Inverse iteration finds one eigenvalue of a symmetric matrix $A$, here a 4 × 4 model. Each step solves $(A-\sigma)w=v$ and rescales $w$ to give the next $v$. The user picks the shift $\sigma$. All runs below start from the same vector, and the Rayleigh quotient $\lambda=v^TAv$ is the running estimate of the eigenvalue.

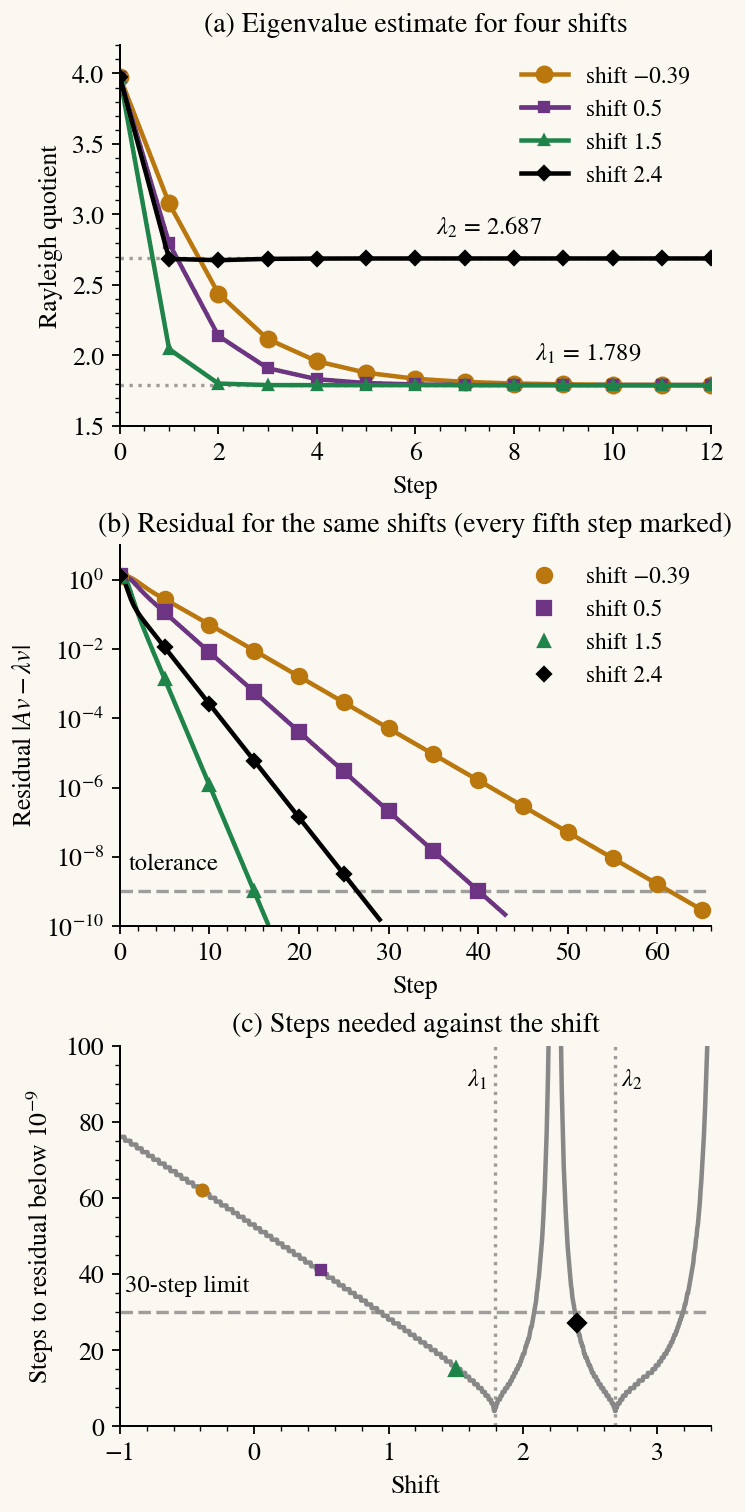

**1. You need the lowest eigenvalue, $\lambda_1$, within 30 steps. Which of the four marked shifts do you take?**

In panel (c), two markers lie below the dashed limit. Follow their colours back to panel (a): only one of them settles on the lower dotted line, and that is your shift. The other run converges just as properly, but to $\lambda_2$. A small residual certifies that you have an eigenvalue, not which one.

**2. You know $\lambda_1$ only to about ±0.3. Should you set the shift low or high?**

Low. Compare the grey curve at 1.5 and at 2.1, about equally far from $\lambda_1$: the count more than doubles on the high side. Per step, the error in the vector eventually shrinks by

$$r=\frac{\text{distance from }\sigma\text{ to the nearest eigenvalue}}{\text{distance from }\sigma\text{ to the next nearest}}.$$

At 1.5 this is 0.289/1.187 ≈ 0.24; at 2.1 it is 0.311/0.587 ≈ 0.53. Moving up brings $\lambda_2$ closer. Halfway between the two, $r=1$ and the count diverges; just beyond, the run goes to $\lambda_2$.

**3. To be safe, you could place the shift far below $\lambda_1$. What does each further unit of caution cost?**

Read the cost from the nearly straight left branch, between shifts −1 and 0. It can also be predicted. Far below both eigenvalues, $\ln(1/r)$ is roughly the gap $\lambda_2-\lambda_1$ divided by the distance to them. Reducing the residual by $10^9$ therefore costs about $\ln(10^9)/0.898 ≈ 23$ extra steps per unit of shift. With half the gap, the same caution would cost about twice as much.

**4. Next you want the third eigenvalue, $\lambda_3$, which is not marked. Where do you put the shift?**

Use the rightmost branch of panel (c), where the run still converges to $\lambda_2$. It crosses the 30-step limit near $\sigma=3.2$. Gaining a factor of $10^9$ in 30 steps means $r≈10^{-9/30}≈0.50$. The nearest eigenvalue, $\lambda_2$, is 0.51 away, so the next nearest must be about 1.0 away. It can't be $\lambda_1$, which is 1.4 away, so it lies above:

$$\lambda_3≈3.2+1.0=4.2.$$

Set the shift there, beyond the right edge of the panel. The slowdown that spoiled one search has told you where to start the next.